Nucleation temperature of an alloyed monosilicide: the assumption of a fixed critical driving force

Consider the reaction MSi + Si → MSi₂ on silicon. A fraction y of the metal sites in MSi holds a second metal M′, which mixes ideally in MSi and does not enter MSi₂. The claim to examine is this: alloying raises the nucleation temperature from T₀ to

T_f = T₀ / [1 + R ln(1−y)/ΔS].

Here ΔS is the entropy change of the pure reaction. It is taken as independent of temperature, with ΔS > −R ln(1−y) > 0. All molar quantities refer to one mole of MSi₂ formed, at constant pressure. The driving force D is minus the reaction Gibbs energy, so a positive D favours MSi₂.

STEP 1. What alloying takes from the driving force

Pause and predict: does the driving force lose the whole mixing free energy of the alloy, or another quantity?

Let the monosilicide contain n₁ moles of MSi and n₂ moles of M′Si. Its Gibbs energy is

G = n₁μ₁ + n₂μ₂ + RT[n₁ ln(n₁/(n₁+n₂)) + n₂ ln(n₂/(n₁+n₂))],

where μ₁ and μ₂ belong to the pure compounds. A nucleus of MSi₂ removes MSi and leaves M′Si behind. Take the nucleus as too small to change y. The relevant quantity is then the derivative at fixed n₂:

∂G/∂n₁ = μ₁ + RT ln(1−y).

So the loss is set by the chemical potential of MSi, not by the total mixing free energy. Define s = −R ln(1−y), which is positive. With ΔH the enthalpy change of the pure reaction, the driving forces are

pure: D = TΔS − ΔH
alloyed: D = T(ΔS − s) − ΔH.

STEP 2. Where the assumption enters

Let g₀ > 0 be the driving force at which the pure film nucleates, so that T₀ΔS − ΔH = g₀. Now assume that the alloyed film needs the same g₀:

T_f(ΔS − s) − ΔH = g₀.

Both conditions give the same sum ΔH + g₀, hence T_f(ΔS − s) = T₀ΔS. This is the stated result. The fixed driving force enters at this one point, where g₀ is carried unchanged from T₀ to a higher temperature.

STEP 3. What replaces it

A nucleus of size r and fixed shape costs the free energy

W(r) = aΓr² − br³D/V,

with a and b positive shape constants, Γ an effective interface energy and V the molar volume of MSi₂. Setting dW/dr = 0 gives r* = 2aΓV/(3bD) and the barrier

W* = 4a³Γ³V²/(27b²D²).

Let the nucleation rate be I₀ exp(−W*/k_BT), and define the nucleation temperature by a chosen value of this rate. Keep I₀, Γ, V and the shape independent of temperature and of y. The condition is then a fixed ratio W*/(k_BT), which means a fixed product D²T. The required driving force becomes

g(T) = g₀ √(T₀/T).

Pause and predict: does the corrected nucleation temperature lie above or below T_f?

The required force falls as temperature rises, because more thermal energy is available to cross the barrier. At T_f the alloyed film has the force g₀, which is more than g(T_f). It therefore nucleates below T_f. At T₀ its force is g₀ − T₀s, which is less than the required g₀. It therefore nucleates above T₀. The rise survives, but it shrinks.

STEP 4. The first correction

Introduce three pure numbers:

u = T/T₀, σ = s/ΔS, γ = g₀/(T₀ΔS).

Since ΔH = T₀ΔS(1 − γ), the condition T(ΔS − s) − ΔH = g₀√(T₀/T) becomes

(1 − σ)u = 1 − γ + γ/√u.

The left side increases with u and the right side decreases, so there is one positive solution. For γ → 0 it is u_f = 1/(1 − σ), the fixed-force result.

Pause and try the next line yourself: insert u = u_f + γu₁ and keep the terms linear in γ.

In the last term, which already carries a factor γ, u may be replaced by u_f. This gives (1 − σ)u₁ = −1 + √(1 − σ). The first correction to the temperature is therefore

δT = −γT₀ [1 − √(1 − σ)]/(1 − σ).

The fixed-force rise is T_f − T₀ = T₀σ/(1 − σ). Dividing, and using σ = [1 − √(1−σ)][1 + √(1−σ)], gives

|δT|/(T_f − T₀) = γ/[1 + √(1 − σ)].

To first order, the rise loses a fraction between γ/2 and γ. The meaning of γ follows from the equilibrium temperature of the pure reaction, T_e = ΔH/ΔS: it is γ = 1 − T_e/T₀. So γ is the overheating of the pure film above equilibrium, T₀ − T_e, as a fraction of T₀.

STEP 5. Size for Ni(Pd)Si on silicon

Take a model film in which Pd holds 5 percent of the metal sites of NiSi, with the mixing rules stated at the start. Three parameters are assumed: T₀ = 1000 K, ΔS = 5 J/(mol K) and g₀ = 1000 J/mol. The temperatures below are results of this model.

The alloying term is s = 0.426 J/(mol K), so σ = 0.0853 and the condition ΔS > s holds. The assumed force gives γ = 0.200 and T_e = 800 K.

Fixed-force nucleation temperature: 1093.2 K
Fixed-force rise: 93.2 K
First correction δT: -9.5 K
Fraction of the rise removed, to first order: 10.2 percent
Temperature with the first correction: 1083.7 K
Temperature from the full equation for u: 1084.6 K

The full equation shifts the fixed-force temperature by -8.7 K. Its difference from δT collects the terms of order γ² and higher.

At what temperature does the alloyed film reach the driving force it needs under each of the two criteria? The plot compares its driving force D with the fixed force g₀ and with g(T) = g₀√(T₀/T), for y = 5 percent, T₀ = 1000 K, ΔS = 5 J/(mol K) and g₀ = 1000 J/mol. The two required forces agree at T₀, but the rising line of the alloyed film meets the falling curve first, at 1084.6 K, and the constant g₀ only at 1093.2 K.

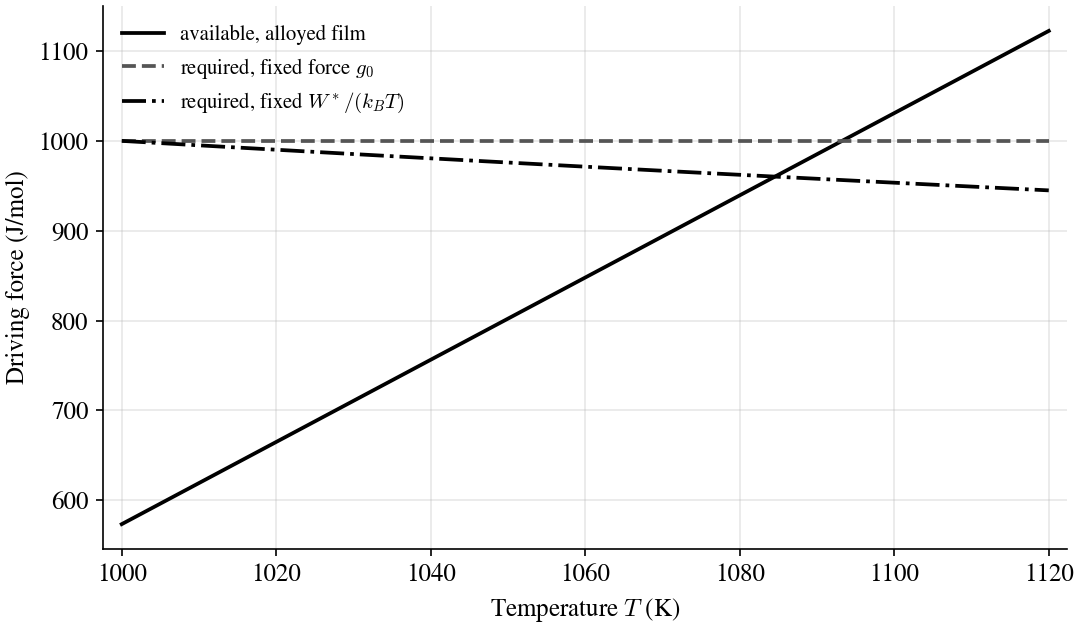

Pause and predict: what happens to δT if g₀ is doubled while T₀, ΔS and y stay the same?

The parameter γ doubles and σ does not change, so δT doubles, to -19.1 K. The full equation gives a shift of -16.0 K. The gap between the two has more than doubled, so the linear term describes the shift less closely at the larger force.

In this model, replacing a fixed critical driving force by a fixed ratio of barrier to thermal energy keeps the sign of the alloying effect and reduces its size. 